# Virtual source size of a spherical point emitter

## Statement

The emitter is a sphere of radius $R$. Electrons of mass $m$ and charge $-e$ move independently and nonrelativistically in a static central field, which ends at a concentric, transparent anode of radius $R_a$. Beyond the anode an electron has kinetic energy $E$ and follows a straight line, its asymptote. Its tangential energy at launch is $E_t=L^2/(2mR^2)$, where $L$ is its angular momentum about the centre.

The virtual source is the narrowest cross-section of the asymptotes when they are extended backwards as geometrical rays. Its radius $r_v$ is the root-mean-square radius of that cross-section in the limit of a narrow cone of final directions. Angle brackets denote averages weighted by the emitted current.

**Any central field.** Whatever the radial dependence of the potential, the asymptote of an electron that passes the anode misses the centre by

$$b=R\sqrt{\frac{E_t}{E}}. \tag{1}$$

If the sphere emits uniformly, with no preferred tangential direction, and the electrons share one value of $E$, the virtual source lies in a plane through the centre and has the radius

$$r_v=R\sqrt{\frac{\langle E_t\rangle}{E}}. \tag{2}$$

It is therefore far smaller than the tip when $\langle E_t\rangle\ll E$.

**Tunnelling emitter.** The following premises fix $\langle E_t\rangle$ and $E$.

- The gap is free of space charge. The electrostatic potential difference across it, contact potential included, is $U$.
- The tip is a free-electron metal with work function $\phi<eU$, and the electrons considered start at the Fermi level.
- The barrier is formed by the work function, the electrostatic potential and the centrifugal energy, with no image term.
- The transmission is the WKB factor $\exp(-G)$. The exponent $G$ is expanded to first order in $E_t$, which is treated as continuous from zero to infinity.

The final energy, the surface field $F$ and the decay constant $\kappa$ of the wave function are then

$$E=eU-\phi,\qquad F=\frac{U R_a}{R\,(R_a-R)},\qquad \kappa=\frac{\sqrt{2m\phi}}{\hbar}. \tag{3}$$

The tangential energy is distributed exponentially, with the mean

$$\langle E_t\rangle=E_d=\frac{eF}{2\kappa}, \tag{4}$$

and the source radius is given by

$$r_v^2=\frac{R}{2\kappa}\cdot\frac{eU}{eU-\phi}\cdot\frac{R_a}{R_a-R}. \tag{5}$$

For $eU\gg\phi$ and $R_a\gg R$, the radius $r_v$ tends to the geometric mean of $R$ and $1/(2\kappa)$, which does not contain the voltage. The source profile is Gaussian, and half of the current lies within the diameter $D_{50}=2\sqrt{\ln 2}\,r_v$.

## Question

A molybdenum microtip of radius 20 nm is operated at 100 V. Its work function is 4.39 eV (compiled polycrystalline value, Tran 2019). The anode radius is an assumed 1000 nm, and all results below belong to this spherical model.

Equations (3) and (4) give $F$ = 5.10 V/nm, $\kappa$ = 10.7 nm⁻¹, $E_d$ = 0.238 eV and $E$ = 95.6 eV. The virtual source has $r_v$ = 0.997 nm, smaller than the tip radius by a factor of 20.1, and $D_{50}$ = 1.66 nm.

In which direction, and by how much, does $r_v$ move under each of these changes, made separately?

1. The voltage is raised to 120 V.
2. The tip is blunted to a radius of 25 nm at the same voltage.
3. The tip is blunted to the same radius, but with the surface field held constant.
4. The anode radius is reduced to an assumed 200 nm.
5. The work function is lowered by an assumed 1 eV at the same $U$.
6. The tip is heated by 300 K.

Each change is treated under two rules. Under *fixed launch*, $\langle E_t\rangle$ keeps its reference value. Under *tunnelling*, it follows the field and the work function according to (4). Under both, $E$ is given by (3).

## Answer by reasoning

The logarithmic differential of (2) separates the tip size, the launch and the acceleration:

$$d\ln r_v=d\ln R+\tfrac12\,d\ln\langle E_t\rangle-\tfrac12\,d\ln E. \tag{6}$$

Define $\eta=\phi/E$ and $s=R/(R_a-R)$. For the reference tip, $\eta$ = 0.0459 and $s$ = 0.0204. The sensitivity $\partial\ln r_v/\partial\ln x$ to each parameter $x$, with the other three held constant, is as follows.

| Parameter $x$ | Fixed launch | Tunnelling |
|---|---|---|
| Voltage $U$ | $-(1+\eta)/2$ | $-\eta/2$ |
| Tip radius $R$ | $1$ | $(1+s)/2$ |
| Anode radius $R_a$ | $0$ | $-s/2$ |
| Work function $\phi$ | $\eta/2$ | $-1/4+\eta/2$ |

The estimates below keep the leading term of each response in the small quantities $\eta$ and $s$.

**1. Higher voltage: the source shrinks.** At fixed launch the same angular momentum is carried by a larger final momentum, so the lever arm $b$ is shorter. The scaling $U^{-1/2}$ predicts a fall of about 8.7 %. Under tunnelling the stronger field also thins the barrier, which then discriminates less against tangential motion: $E_d$ grows in proportion to $U$. The two effects cancel apart from the offset $\phi$ in $E=eU-\phi$, which makes $E$ grow by a slightly larger factor than $U$. The sensitivity $-\eta/2$ predicts a fall of about 0.42 %.

**2. Blunter tip at the same voltage: the source grows.** At fixed launch the angular momentum is proportional to $R$ and the final momentum is unchanged, so $r_v$ grows by 25 %. Under tunnelling the field falls roughly as $1/R$ and lowers $E_d$ with it. This leaves $r_v\propto\sqrt R$, a rise of about 12 %.

**3. Blunter tip at the same field: the source grows.** Constant $F$ means constant $E_d$, so the two rules coincide. The voltage must rise roughly in proportion to $R$, and so does $E$. Equation (2) again gives $r_v\propto\sqrt R$ and a rise of about 12 %. Under tunnelling this change is change 2 followed by an increase in voltage, so its result must lie slightly below that of change 2.

**4. Closer anode: no effect at fixed launch, growth under tunnelling.** Moving the anode at constant $U$ reshapes the potential but leaves $E$ unchanged, so by (1) an electron of given $E_t$ keeps its value of $b$. Under tunnelling the surface field rises, and $E_d$ with it. The fractional rise of $r_v$ is about half the increase in $R/R_a$, or 4.0 %.

**5. Lower work function: the sign depends on the rule.** The final energy increases by the drop in $\phi$, so at fixed launch the source shrinks by about 0.52 %. Under tunnelling $\kappa$ falls as $\sqrt\phi$ and $E_d$ rises as $\phi^{-1/2}$. This effect prevails when $\eta<1/2$, that is, when $eU>3\phi$, which the reference tip satisfies. The scaling $\phi^{-1/4}$ predicts a rise of about 6.7 %.

**6. Hotter tip: the source grows slightly.** The Fermi–Dirac occupation depends on the total energy and not on its division between radial and tangential motion. Temperature therefore does not enter the distribution of $E_t$ among the Fermi-level electrons. With $\phi$ and $R_a$ assumed constant, what remains is the thermal expansion of the tip. The linear expansion coefficient of molybdenum is 4.8 ppm/K at 293 K (compiled value, Kaye and Laby Online, NPL), and it is assumed constant over the interval. The radius then grows by 0.144 %. At fixed launch $r_v$ grows by the same fraction, and under tunnelling by about half of it, 0.072 %.

## Answer by calculation

Equations (3) to (5) give the following states of the tunnelling emitter. Change 3 requires a voltage of 124.4 V.

| Change | $F$ (V/nm) | $E_d$ (eV) | $E$ (eV) | $r_v$ (nm) |
|---|---|---|---|---|
| Reference | 5.102 | 0.2377 | 95.61 | 0.9971 |
| 1. Voltage | 6.122 | 0.2852 | 115.61 | 0.9933 |
| 2. Radius, same $U$ | 4.103 | 0.1911 | 95.61 | 1.1177 |
| 3. Radius, same $F$ | 5.102 | 0.2377 | 119.97 | 1.1127 |
| 4. Anode | 5.556 | 0.2588 | 95.61 | 1.0405 |
| 5. Work function | 5.102 | 0.2704 | 96.61 | 1.0582 |
| 6. Heating | 5.095 | 0.2373 | 95.61 | 0.9979 |

The next table lists the changes of $r_v$ in percent. Its last column drops the first-order expansion of $G$. There $\langle E_t\rangle$ in (2) is averaged numerically over $0\le E_t\le2\phi$ with the weight $\exp(-G)$, using the full exponent (8) below. That column refers to its own reference radius, 0.978 nm.

| Change | Fixed launch | Tunnelling, Eq. (5) | Tunnelling, unexpanded $G$ |
|---|---|---|---|
| 1. Voltage | -9.06 | -0.38 | -0.80 |
| 2. Radius, same $U$ | +25.0 | +12.1 | +12.5 |
| 3. Radius, same $F$ | +11.6 | +11.6 | +11.5 |
| 4. Anode | 0 | +4.35 | +4.15 |
| 5. Work function | -0.52 | +6.12 | +5.15 |
| 6. Heating | +0.144 | +0.073 | +0.076 |

Every sign is the predicted one, and each estimate lies within a fifth of the corresponding value in the first two columns of results. The unexpanded exponent preserves all six signs. With either form of $G$, the response of the tunnelling emitter to the voltage is less than a fifth of the fixed-launch response, and blunting the tip has the largest effect among the changes considered.

Does the weak response to the voltage persist over a wider range? The plot shows $r_v$ against $U$ for $R$ = 20 nm, $R_a$ = 1000 nm and $\phi$ = 4.39 eV. At fixed launch, with $\langle E_t\rangle$ held at 0.238 eV, the radius falls roughly as $U^{-1/2}$, whereas both tunnelling curves stay nearly flat because $\langle E_t\rangle$ grows almost in step with $E$.

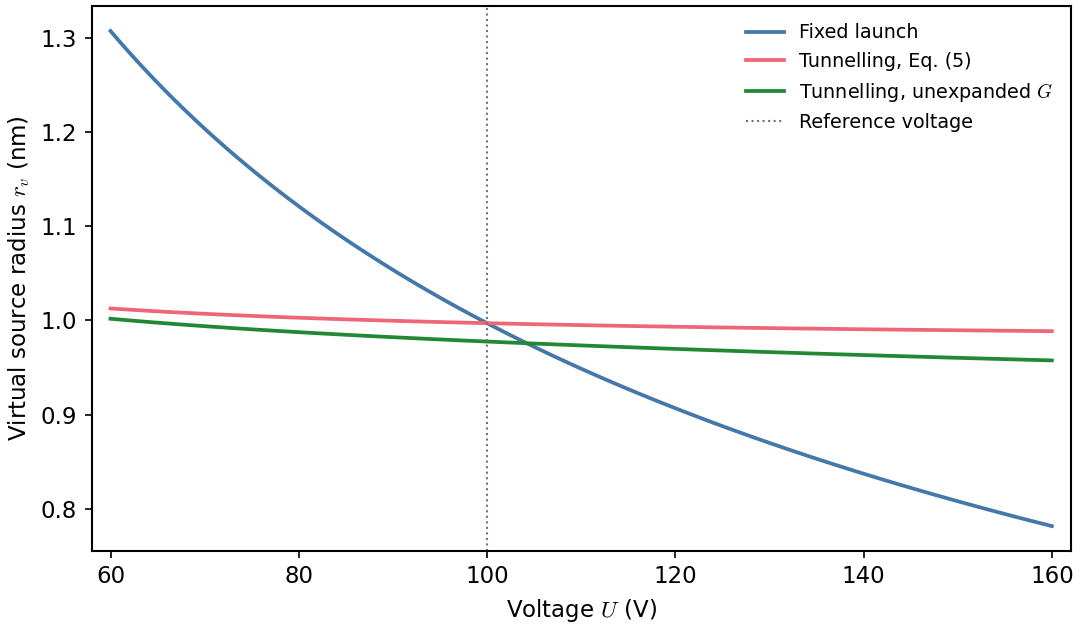

## Proofs

### Distance of the asymptote

A central force exerts no torque about the centre, so $L$ is conserved. It is also conserved during tunnelling, because the Hamiltonian is spherically symmetric. At launch $L=R\sqrt{2mE_t}$. Beyond the anode the electron carries the momentum $\sqrt{2mE}$ along a line at distance $b$ from the centre, so $L=b\sqrt{2mE}$. Equating the two expressions gives (1), with no reference to the shape of the potential.

### Position and radius of the source

Put the origin at the centre and the $z$ axis along the axis of the cone. Take an asymptote with direction $(\sin\theta,0,\cos\theta)$, where $\theta<\pi/2$. Its point of closest approach to the centre is

$$b\,(\cos\psi\cos\theta,\ \sin\psi,\ -\cos\psi\sin\theta),$$

where $\psi$ is an azimuth about that direction. The line cuts the plane at height $z$ in the point

$$x=\frac{b\cos\psi}{\cos\theta}+z\tan\theta,\qquad y=b\sin\psi.$$

The emission is invariant under rotations about the centre. Hence $\psi$ is uniformly distributed, and the distribution of $b$ is the same for every direction. The cross term in $x^2$ averages to zero, leaving

$$\langle x^2+y^2\rangle=\frac{\langle b^2\rangle}{2}\left(1+\frac{1}{\cos^2\theta}\right)+z^2\tan^2\theta. \tag{7}$$

For each $\theta>0$ this is smallest at $z=0$, so the whole cone is narrowest in the plane through the centre. As the cone closes, the mean square radius in that plane tends to $\langle b^2\rangle$. Inserting (1) gives (2).

### Mean tangential energy

The spherically symmetric solution of Laplace's equation that vanishes on the tip is $FR(1-R/r)$. Setting it equal to $U$ at $r=R_a$ gives the field in (3). A Fermi-level electron lies $\phi$ below the vacuum level at the tip and gains $eU$ across the gap, so $E=eU-\phi$.

With the centrifugal energy $L^2/(2mr^2)=E_tR^2/r^2$, the WKB exponent is

$$G=\frac{2\sqrt{2m}}{\hbar}\int_R^{r_1}\sqrt{\phi-eFR\left(1-\frac Rr\right)+E_t\frac{R^2}{r^2}}\;dr, \tag{8}$$

where $r_1$ is the zero of the radicand. At $E_t=0$ the condition $\phi<eU$ places $r_1$ inside the anode. On differentiation with respect to $E_t$, the moving upper limit contributes nothing, because the integrand vanishes there. With $u=R/r$ and $u_1=1-\phi/(eFR)$,

$$\left.\frac{\partial G}{\partial E_t}\right|_{0}=\frac{\sqrt{2m}\,R}{\hbar}\int_{u_1}^{1}\frac{du}{\sqrt{\phi-eFR(1-u)}}=\frac{2\kappa}{eF}=\frac1{E_d}. \tag{9}$$

At a given total energy each partial wave brings the same current per unit energy to the barrier. There are $2l+1$ waves with angular quantum number $l$, and $L^2=\hbar^2l(l+1)$ gives $d(L^2)=\hbar^2(2l+1)\,dl$. The incident current is thus uniform in $L^2$, and hence in $E_t$. The transmitted current per unit $E_t$ is proportional to $\exp(-E_t/E_d)$, whose mean is (4). Substituting (3) and (4) into (2) gives (5).

### Profile and sensitivities

By (1), $E_t/E_d=b^2/r_v^2$, and the element of area in the source plane is $\pi\,d(b^2)$. The current density is therefore proportional to $\exp(-b^2/r_v^2)$. The fraction of the current within radius $b$ is $1-\exp(-b^2/r_v^2)$, which equals one half at $b=\sqrt{\ln2}\,r_v$. This gives $D_{50}$.

Finally, the logarithmic differentials of (3) and (4) are

$$d\ln E=(1+\eta)\,d\ln U-\eta\,d\ln\phi,$$

$$d\ln E_d=d\ln U-(1-s)\,d\ln R-s\,d\ln R_a-\tfrac12\,d\ln\phi.$$

Inserting the first into (6) with $\langle E_t\rangle$ constant gives the fixed-launch sensitivities. Inserting both, with $\langle E_t\rangle=E_d$, gives the tunnelling sensitivities.